Minimum transmitted energy per bit on an RC wire at a given rate

Result

A wire of total resistance R and total capacitance C carries B bits per second to a receiver with white Gaussian noise of density N₀. With matched ends, the least energy that must enter the wire per bit is

E = 3 ln 2 · N₀ · [eᵘ(u² − 2u + 2) − 2] / u³,  u = (12π ln 2 · R C B)^(1/3).

At low rate E tends to N₀ ln 2. The derivation finds the power gain of the wire, relates N₀ to temperature, and then minimises the power at fixed rate.

1. Premises and conventions

(a) The wire is uniform, with resistance r and capacitance c per unit length and length L, so R = rL and C = cL. Inductance and leakage are set to zero.
(b) The source impedance and the termination both equal the characteristic impedance Z₀(f) of the wire.
(c) All spectral densities are one-sided: they are integrated over f > 0. S(f) is the density of signal power entering the wire, in W/Hz. The transmitted power is P = ∫ S df, and the energy per bit is E = P/B. Losses inside the driver and the receiver are not counted.
(d) The noise voltage at the receiver is stationary, Gaussian and independent of the signal. Its strength is stated as N₀, the power density that a signal with the same voltage density would deliver to the termination. N₀ does not depend on f.
(e) Coding is unrestricted in delay and complexity. E is therefore a greatest lower bound, approached by long codes.

Phasors carry the time factor exp(jωt), with ω = 2πf.

2. Power gain of the wire

The voltage V(x) and current I(x) obey

dV/dx = −r I,  dI/dx = −jωc V.

Eliminating I gives d²V/dx² = jωrc V. The matched termination removes the reflected wave, which leaves

V(x) = V(0) exp(−γx),  γ = √(jωrc) = (1 + j) √(ωrc/2).

The first equation then gives I = (γ/r) V, so

Z₀ = V/I = r/γ = √(r/(jωc)).

The power flowing past x is ½ Re(V I*) = ½ |V(x)|² Re(1/Z₀). The factor Re(1/Z₀) is the same at every x, so the ratio of received to transmitted power is |V(L)/V(0)|²:

G(f) = exp(−2L Re γ) = exp(−√(2ωRC)) = exp(−√(4πfRC)).

With the abbreviation a = √(4πRC), this is G = exp(−a√f).

3. The thermal density as a unit of noise

Let the source, the wire and the termination be at temperature T, with hf ≪ kT. Looking back into the wire, the receiver node sees Z₀, because the source is matched. The termination adds another Z₀ in parallel, so the node impedance is Z₀/2. Nyquist's theorem gives the voltage density

4kT Re(Z₀/2) = 2kT Re Z₀.

By convention (d), this is multiplied by Re(1/Z₀) to give a power density. Since Z₀ has phase −45°,

Re Z₀ · Re(1/Z₀) = cos² 45° = 1/2,

and the thermal density is kT. A receiver whose total noise is n times the thermal density has N₀ = n kT.

4. Rate carried by a spectrum

At frequency f the received signal density is G S and the noise density is N₀. Shannon's theorem for a linear channel with stationary Gaussian noise gives the capacity

B[S] = ∫₀^∞ log₂(1 + G S/N₀) df.

Rates below B[S] can be sent with arbitrarily small error probability, and rates above it cannot. The task is thus to find the smallest P = ∫ S df for which B[S] reaches the required rate B.

5. The optimal spectrum

Choose a constant ν > N₀ and consider, at one frequency, the function

φ(S) = S − ν ln(1 + G S/N₀),  S ≥ 0.

Its derivatives are

φ′ = 1 − ν/(S + N₀/G),  φ″ = ν/(S + N₀/G)² > 0.

If N₀/G < ν, the minimum lies where φ′ = 0, at S = ν − N₀/G. If N₀/G ≥ ν, then φ′ ≥ 0 for all S ≥ 0 and the minimum lies at S = 0. Both cases are contained in

S*(f) = max(ν − N₀/G(f), 0).

This is the water-filling spectrum, with ν as the water level. Integrating φ(S) ≥ φ(S*) over frequency gives, for any spectrum S of finite power,

P[S] − ν ln 2 · B[S] ≥ P[S*] − ν ln 2 · B[S*].

If B[S] ≥ B[S*], it follows that P[S] ≥ P[S*]. No spectrum reaches the rate of S* with less power. It remains to choose ν so that B[S*] = B.

6. Rate in terms of the water level

Write ν = N₀ eᵘ with u > 0. The condition N₀/G < ν becomes a√f < u, so the occupied band runs from 0 to

f₁ = u²/a² = u²/(4πRC).

Inside it, 1 + G S*/N₀ = Gν/N₀ = exp(u − a√f). Hence

B = (1/ln 2) ∫₀^f₁ (u − a√f) df
  = (1/ln 2) [u f₁ − (2/3) a f₁^(3/2)]
  = u³/(3 ln 2 · a²).

Inserting a² = 4πRC gives

u³ = 12π ln 2 · R C B.

Each rate B > 0 fixes one value u > 0, and therefore one water level.

7. Power and energy per bit

The transmitted power is

P = N₀ ∫₀^f₁ (eᵘ − exp(a√f)) df.

Substitute x = a√f, so that df = 2x dx/a²:

P = (N₀/a²) ∫₀ᵘ 2x (eᵘ − eˣ) dx.

The first term gives u² eᵘ. Integration by parts gives ∫₀ᵘ 2x eˣ dx = 2(u − 1)eᵘ + 2. Therefore

P = (N₀/a²) [eᵘ(u² − 2u + 2) − 2].

Division by B = u³/(3 ln 2 · a²) cancels a² and yields

E = 3 ln 2 · N₀ · [eᵘ(u² − 2u + 2) − 2] / u³.

8. Low-rate limit and cost of speed

The bracket equals ∫₀ᵘ x² eˣ dx: both vanish at u = 0 and both have the derivative u² eᵘ. With x = ut,

E = N₀ ln 2 · g(u),  g(u) = 3 ∫₀¹ t² exp(ut) dt.

The integrand grows with u, so E rises with the rate. At u = 0 the integral is 1/3, so g = 1 and E → N₀ ln 2 as B → 0. To first order g = 1 + 3u/4. Because u is proportional to B^(1/3), the first increase above the limit goes as the cube root of the rate.

The cost of additional rate follows from the derivatives of P and B with respect to u:

dP/dB = (N₀ u² eᵘ/a²) / (u²/(ln 2 · a²)) = N₀ ln 2 · eᵘ.

For fixed r and c, RC = rcL², so at fixed rate u grows as L^(2/3).

9. Numerical illustration: receiver noise at 100 times the thermal density

Take a model wire of length 1 mm with assumed r = 1000 Ω/mm and assumed c = 200 fF/mm. The temperature is 300 K and the required rate is 10 bits per nanosecond.

Noise density: N₀ = n kT = 4.14 × 10⁻¹⁹ J (equivalently W/Hz).
Time constant: RC = 0.200 ns.
Rate parameter: u = (12π ln 2 · RCB)^(1/3) = 3.74.
Band edge: f₁ = u²/(4πRC) = 5.56 GHz.

At this edge hf₁ is less than 1/100 of kT, as the thermal density kT requires.

Low-rate limit: N₀ ln 2 = 2.87 × 10⁻¹⁹ J per bit.
Rate factor: g(u) = 20.4.
Minimum energy: E = 5.86 × 10⁻¹⁸ J per bit.
Transmitted power: P = E B = 5.86 × 10⁻⁸ W.

For comparison, let S be constant from 0 to f₁ and zero above, with its height set so that the capacity is again B. This spectrum needs 6.19 × 10⁻¹⁸ J per bit, more than the water-filling spectrum, in agreement with section 5.

The plot below shows the minimum energy per bit E against the rate B on logarithmic axes, for the same wire of length 1 mm with T = 300 K and n = 100. Toward low rates E approaches the limit N₀ ln 2 only slowly, as the cube-root law of section 8 implies. Toward high rates the curve becomes steadily steeper, and at the required rate it already lies well above the limit.

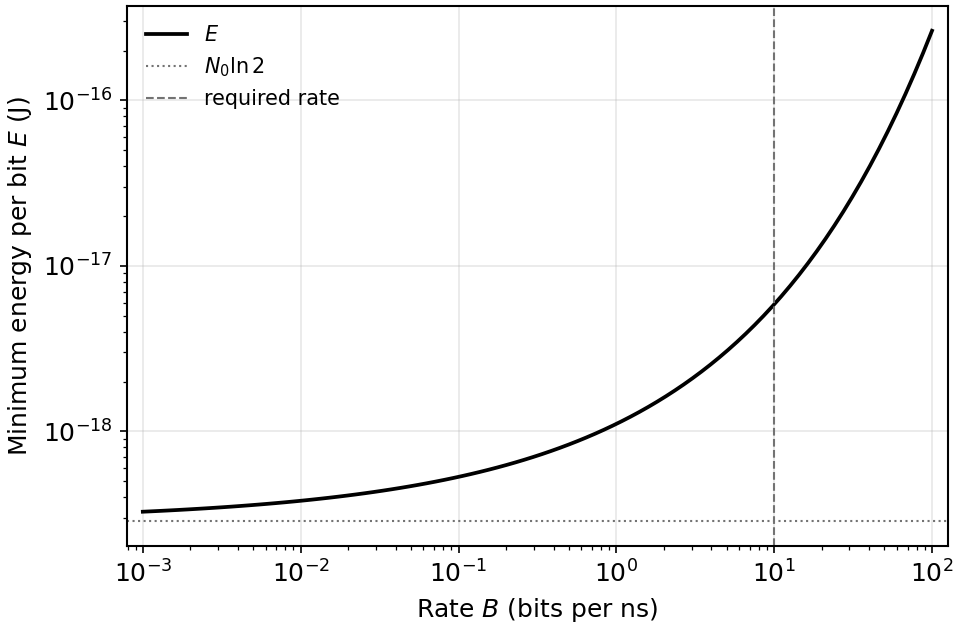

For this model wire, the required rate raises the minimum energy per bit from 2.87 × 10⁻¹⁹ J to 5.86 × 10⁻¹⁸ J.